Student: Ions keep making defects beneath a surface while the etch keeps carrying that surface away. The claim is that the damage settles into a steady profile, and that faster etching leaves less of it. I doubt the second part, because faster etching sounds like more bombardment. What is being assumed?

Lecturer: There are five premises. The first is the geometry. The solid fills a half-space, its surface is flat, and nothing varies parallel to the surface. The coordinate z is fixed in the solid and points inward from the position of the surface at time t = 0. The surface recedes at a constant speed v > 0, so it lies at z = vt, and the depth beneath the present surface is

x = z − vt, with x ≥ 0.   (1)

Removed material takes its defects with it.

The second premise is the source. From t = 0 onward, defects of one kind are generated at a rate per unit volume

G(x) = G₀ exp(−x/b),   (2)

where the surface rate G₀ and the decay length b are positive constants, independent of the damage already present.

The third is annealing. Each defect disappears with a probability k per unit time, where k ≥ 0 is the same at all depths and times.

The fourth is that defects do not move through the solid: they neither diffuse nor drift, and the ions do not push them along.

The fifth is that the solid contains no defects at t = 0.

Student: If the defects do not move, I do not see how v can enter their balance. A defect lying below the surface is not touched by the etch until the surface gets there.

Lecturer: It enters through the source. Let c(z, t) be the number of defects per unit volume at the fixed position z. By the fourth premise nothing flows into or out of a thin slab at z, so its concentration changes by generation and annealing:

∂c/∂t = G(z − vt) − kc.   (3)

This holds until the surface reaches the slab at t = z/v. The slab stays where it is, but its depth z − vt shrinks, so the generation rate it feels grows with time.

Student: Then the slab has no steady state. It collects damage at a growing rate and is finally removed.

Lecturer: Correct. The profile that can be steady is the one measured from the moving surface. Define

n(x, t) = c(x + vt, t).

At fixed x, the chain rule gives ∂n/∂t = ∂c/∂t + v ∂c/∂z, and at fixed t it gives ∂n/∂x = ∂c/∂z. Inserting (3),

∂n/∂t = v ∂n/∂x + G₀ exp(−x/b) − kn.   (4)

Student: I would have written the transport term with a minus sign. Why is it plus?

Lecturer: Seen from the surface, the solid moves toward smaller x, with velocity −v. It carries a defect flux −vn in the direction of increasing x, and minus the divergence of that flux is +v ∂n/∂x. For a profile that falls with depth, ∂n/∂x is negative, so this term lowers n: the material at a given depth is being replaced by cleaner material from below.

Student: Then I can find the steady profile nₛ(x) by setting the time derivative to zero:

v dnₛ/dx − k nₛ = −G₀ exp(−x/b).   (5)

I try nₛ = A exp(−x/b). The left side becomes −(v/b + k) A exp(−x/b), so A = G₀/(k + v/b). But the homogeneous equation has the solution exp(kx/v), and the general solution is

nₛ(x) = G₀ exp(−x/b)/(k + v/b) + C exp(kx/v).   (6)

I need a boundary condition to fix C. The surface removes defects, so should I not set nₛ(0) = 0?

Lecturer: That choice gives C = −A, and hence nₛ = A[exp(−x/b) − exp(kx/v)], which is negative at every x > 0. It cannot be a concentration. In (4), material travels from the interior to the surface and leaves there. With immobile defects, a slab carries no information about the surface ahead of it except through G, and it arrives with whatever damage it has collected. The condition belongs where the material comes in, at large depth. Undamaged material there means nₛ → 0 as x → ∞. The term C exp(kx/v) grows without bound if k > 0 and stays constant if k = 0, so in both cases C = 0.

Student: That selects one steady solution. It does not show that the solid ever reaches it.

Lecturer: Then we solve the time-dependent problem. Multiply (3) by exp(kt):

∂[c exp(kt)]/∂t = G(z − vt) exp(kt).

Integrate from 0 to t at fixed z, use c(z, 0) = 0 from the fifth premise, and divide by exp(kt). With t′ the time at which a defect was made,

c(z, t) = ∫₀ᵗ G(z − vt′) exp[−k(t − t′)] dt′.

Now change to the age of the defect, u = t − t′. Since z − vt′ = x + vu,

n(x, t) = ∫₀ᵗ G(x + vu) exp(−ku) du.   (7)

The slab that is now at depth x was at depth x + vu a time u ago. It received defects there at the rate G(x + vu), and the fraction exp(−ku) of them has survived. Each step followed from (3) and the initial value, so the solution is unique, and no surface condition was needed.

For the source (2), the integrand factorises:

G(x + vu) exp(−ku) = G₀ exp(−x/b) exp(−λu), where λ = k + v/b.

The integral of exp(−λu) from 0 to t is [1 − exp(−λt)]/λ, so

n(x, t) = (G₀/λ) exp(−x/b) [1 − exp(−λt)].   (8)

Because λ > 0, the bracket tends to 1 as t → ∞, and the profile tends to

nₛ(x) = G₀ exp(−x/b)/(k + v/b).   (9)

This is your solution (6) with C = 0. Its surface value is

n₀ = G₀/λ = G₀b/(kb + v).   (10)

Student: In (9), v/b is added to k as though etching destroyed defects at every depth. We agreed that it does not touch them below the surface.

Lecturer: The two terms have different origins in (7). Going back by a time u costs a factor exp(−ku) because old defects have annealed. It costs another factor exp(−vu/b) because the slab was deeper then, and fewer defects were made in it. The factors multiply, so the rates add. The slab effectively collects damage at its present rate for a time

τ = 1/λ = b/(kb + v).   (11)

The same factorisation explains the shape. Shifting an exponential multiplies it by a constant, so every earlier contribution has the depth dependence exp(−x/b). The speed and the annealing rate change the amplitude of the profile and leave its decay length equal to b.

Student: How much must be etched before I may use the steady form?

Lecturer: By (8), the relative shortfall from the steady profile is exp(−t/τ) at every depth. It falls to a chosen fraction ε at the time

t₁ = τ ln(1/ε).   (12)

The thickness etched by then is vt₁ = b ln(1/ε) × v/(kb + v), which is at most b ln(1/ε).

Student: Suppose an earlier process step had already damaged the solid, so that the fifth premise fails.

Lecturer: Let the initial concentration be a bounded function nᵢ(z). The integration of (3) then adds nᵢ(z) exp(−kt) to c, and so adds

nᵢ(x + vt) exp(−kt)

to (8). For k > 0 this term decays to zero. For k = 0 it still tends to zero at each x, provided nᵢ vanishes at large depth, because the old damage is etched away. Under either condition the final profile is again (9), though the time needed to reach it now depends on nᵢ as well.

Student: I would like a check that no defects have been lost in the bookkeeping. Where do they all go?

Lecturer: Count them per unit area of surface. The steady inventory is

N = ∫₀^∞ nₛ(x) dx = n₀b = G₀b²/(kb + v).   (13)

The total generation rate is the integral of (2), which is G₀b. Now integrate (5) over all depths. The first term gives v[nₛ(∞) − nₛ(0)] = −vn₀ and the second gives −kN, so

G₀b = vn₀ + kN.   (14)

Generation balances removal with the etched material plus annealing. With N = n₀b the right side is (v + kb)n₀, which equals G₀b by (10). The fraction of all defects that leave with the etched material is therefore

f = vn₀/(G₀b) = v/(kb + v),   (15)

and the fraction 1 − f anneals. The two routes carry equal shares at v = kb.

For k > 0 we can write (10) in two ways:

n₀ = (G₀/k)(1 − f) = (G₀b/v) f.

As v/(kb) → 0, f tends to 0 and n₀ approaches G₀/k, the value set by annealing. As v/(kb) → ∞, f tends to 1 and the ratio of n₀ to G₀b/v tends to 1, so the damage becomes inversely proportional to the speed.

Student: So that is the origin of "faster etching leaves less damage".

Lecturer: Yes, with its conditions. At fixed G₀, b and k, differentiating (9) gives

∂nₛ/∂v = −nₛ/(kb + v) < 0.   (16)

The concentration falls at every depth, and N falls with it. By the damage left I mean the profile at the moment the etch stops. If the source and the etch are then switched off and k keeps its value, (3) multiplies the whole profile by exp(−kw) after a waiting time w. That factor is independent of v, so comparisons at equal waiting time are unchanged.

Student: But my objection was to holding G₀ fixed. If I etch faster by sending in more ions, I also make more defects.

Lecturer: To treat that we need a further premise that connects both rates to the ions. Let J be the ion flux, in ions per unit area and time. On average each ion generates η defects and causes the removal of Y atoms, and all removal is caused by ions. Let ρ be the number of atoms per unit volume. Assume that η, Y, b and k do not depend on J. Counting defects and removed atoms per unit area gives

G₀b = ηJ and v = YJ/ρ.   (17)

Substituting in (10),

n₀ = ηJ/(kb + YJ/ρ) = (ηρ/Y) f.   (18)

Differentiating with respect to the flux, the terms containing Y cancel in the numerator:

∂n₀/∂J = ηkb/(kb + YJ/ρ)².   (19)

For k > 0 this is positive. Your objection holds: etching faster by raising the flux leaves more damage. As J → ∞, n₀ rises toward the ceiling ηρ/Y. For k = 0, n₀ equals that ceiling at any flux.

Student: Why should the flux drop out when there is no annealing?

Lecturer: Doubling J doubles the generation rate and halves the time b/v in which the surface advances by one decay length. A slab then receives the same total damage before it is removed. Its number of defects per atom on reaching the surface, n₀/ρ, is η/Y, the defects made per ion divided by the atoms removed per ion. With annealing, the shorter time lets fewer of those defects disappear, and so the damage rises with flux.

Student: Then (16) and (19) point in opposite directions. Is there one criterion that covers both?

Lecturer: Take the logarithm of (10) and vary G₀ and v at fixed b and k. Since d ln(kb + v) = f d ln v,

d ln n₀ = d ln G₀ − f d ln v.   (20)

A small increase of speed lowers the damage when the accompanying relative increase of G₀ is less than f times the relative increase of v. Using (17) at fixed ρ, this becomes

d ln n₀ = d ln η + (1 − f) d ln J − f d ln Y.   (21)

Removing more atoms per ion, at the same flux and the same η, lowers the damage. Sending more ions, at the same Y and η, raises it whenever f < 1.

Student: When the damage is lowered, does the damaged layer also become thinner? You said that its decay length stays b.

Lecturer: Define its thickness L as the depth at which nₛ falls to a reference concentration nᵣ, with nᵣ < n₀. Solving n₀ exp(−L/b) = nᵣ gives

L = b ln(n₀/nᵣ).   (22)

If v is doubled at fixed G₀, b and k, and the new surface value still exceeds nᵣ, the thickness decreases by

ΔL = b ln[(kb + 2v)/(kb + v)].   (23)

The ratio in the brackets lies between 1 and 2, reaching 2 for k = 0. So the layer does become thinner, but by at most b ln 2 for each doubling of the speed.

Student: All of this used an exponential source. Does the benefit of speed survive if the source has another shape?

Lecturer: Equation (7) was derived before the shape was used. Take any bounded, non-negative source G(x) with a finite integral, hold it fixed, and let k > 0. The limit t → ∞ gives

nₛ(x) = ∫₀^∞ G(x + vu) exp(−ku) du.   (24)

If G does not increase with depth, raising v cannot increase the integrand at any u, so it cannot increase nₛ at any depth.

For the inventory we can drop that restriction. Let Q(s) be the generation rate per unit area at depths greater than s, that is, the integral of G from s to infinity. Integrate (24) over x and exchange the order of integration, which is allowed because the integrand is non-negative:

N = ∫₀^∞ Q(vu) exp(−ku) du.   (25)

Since G ≥ 0, Q does not increase with s. Hence N cannot increase with v for any such source.

Student: But the concentration at a particular depth might?

Lecturer: It can if the source peaks below the surface. Take G(x) = G₁(x/b) exp(−x/b), with G₁ a positive constant. The integral of u exp(−λu) from 0 to ∞ is 1/λ², so (24) gives

nₛ(0) = G₁(v/b)/λ² = G₁bv/(kb + v)².

Its derivative with respect to v is G₁b(kb − v)/(kb + v)³, which is positive for v < kb. In that range a faster surface reaches the buried defects before as many of them have annealed, and the surface concentration rises.

The result (9) therefore belongs to its premises: a flat surface receding at constant speed, a fixed exponential source independent of the damage, first-order annealing at a uniform rate, immobile defects, and enough time for the transient to decay. Equations (18), (19) and (21) need the ion balance (17) in addition.

Student: Then let us put in numbers, for silicon etched by chlorine with 100 eV ions.

Lecturer: We use a model of that etch, with the exponential source (2). The ion energy and the chlorine chemistry enter through Y, η and b. All of the following are assumed round parameters, so the results are the model's and are not measured properties of silicon. Assume an atom density ρ = 5 × 10²² cm⁻³, an ion flux J = 10¹⁶ cm⁻² s⁻¹, a yield Y = 2 atoms per ion, η = 0.02 defects per ion, a decay length b = 2 nm and an annealing rate k = 1 s⁻¹. For the thickness, choose the reference level nᵣ = 10¹⁸ cm⁻³.

From (17), the etch speed is v = 4 nm/s and the surface generation rate is G₀ = 1.00 × 10²¹ cm⁻³ s⁻¹. Then v/b = 2 s⁻¹ and λ = 3 s⁻¹, so τ = 0.333 s. By (12), the shortfall from the steady profile drops to ε = 0.01 after 1.54 s, when 6.14 nm has been etched.

The steady profile (9) has the surface value n₀ = 3.33 × 10²⁰ cm⁻³, which is 0.00667 defects per atom. The inventory (13) is N = 6.67 × 10¹³ cm⁻², and the thickness (22) is L = 11.6 nm. By (15), the fraction f = 0.667 of the defects generated leaves with the etched material, and the rest anneal.

Student: Now double the speed to 8 nm/s in both ways, first through the yield and then through the flux.

Lecturer: Doubling Y at fixed J, η, b and k leaves G₀ unchanged. The surface concentration falls to 2.00 × 10²⁰ cm⁻³ and the inventory to 4.00 × 10¹³ cm⁻², each 0.600 times its former value. The thickness becomes 10.6 nm. The decrease of 1.02 nm is below the bound b ln 2 = 1.39 nm.

Doubling J at fixed Y, η, b and k doubles G₀ as well. The surface concentration rises to 4.00 × 10²⁰ cm⁻³, still below the ceiling ηρ/Y = 5.00 × 10²⁰ cm⁻³. The inventory rises to 8.00 × 10¹³ cm⁻², which is 1.20 times its former value, and the thickness becomes 12.0 nm.

The two faster etches have the same speed and hence the same denominator in (9). The one that gains its speed from the flux has twice the source, and it leaves twice the damage at every depth.

Speed gained through the yield, at J = 10¹⁶ cm⁻² s⁻¹, is compared with speed gained through the flux, at Y = 2, in the plot of the surface concentration n₀ against v, with ρ, η, b and k held at their assumed values. The curves cross at the original etch, v = 4 nm/s. Raising the yield lowers n₀, eventually in inverse proportion to v, while raising the flux drives it up toward the ceiling ηρ/Y = 5.00 × 10²⁰ cm⁻³.

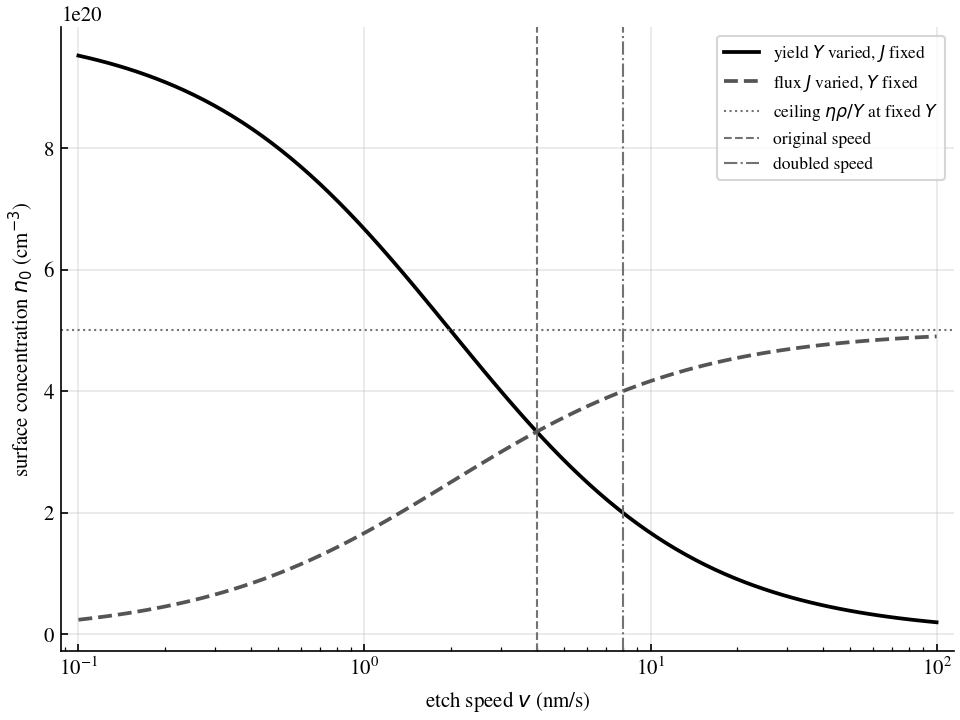

